# Parts of the shielding anisotropy in H₂

A proton in H₂ is shielded differently when the magnetic field lies along the bond ($\sigma_\parallel$) and across it ($\sigma_\perp$). Here a closed-shell Hartree-Fock calculation, with one s orbital per proton that carries a field-dependent phase, splits the difference at proton A by the density that causes it.

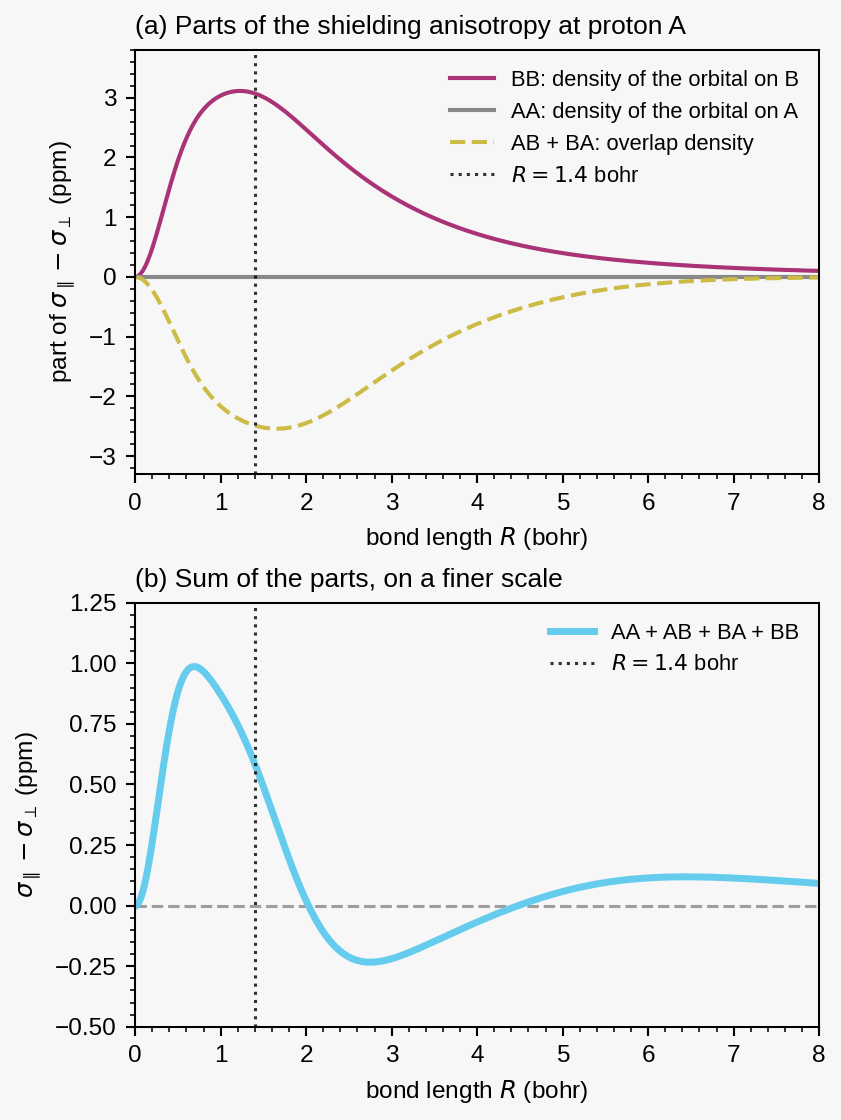

1. **The grey line is flat.** Density from A's own s orbital is spherical about A. It shields equally for every field direction, so any anisotropy must involve B.

2. **The magenta curve is positive.** A field induces circulation around B, and hence a magnetic dipole opposed to the field. Seen from far along the bond, this dipole shields A when the field is parallel and deshields it when the field is perpendicular.

3. **The yellow curve is negative.** Overlap density is stretched from A towards B. Circulation about A shields more when charge lies farther from the field axis, and for this shape that favours a perpendicular field.

4. **At the dotted line, the two nearly cancel.** Panel (a) gives about $3.1-2.5=0.6$ ppm, the height of the blue curve in (b). A 10% change in the magenta part alone would shift this remainder by half. The result is correspondingly fragile: a much larger basis gives about 2.0 ppm at this bond length, and the split itself belongs to the minimal basis.

5. **The blue curve crosses zero twice.** Carry each crossing up to panel (a): there magenta and yellow lie equally far from grey. Between these two bond lengths, the overlap part is the larger one.

6. **The last stretch of blue is positive.** Overlap dies off rapidly with distance, while a dipole field falls only as $R^{-3}$. Test this on magenta: from 6 to 8 bohr, $0.24\times(6/8)^3\approx0.10$ ppm, as drawn. By the right edge, yellow has almost gone, and blue has become the dipole field of B.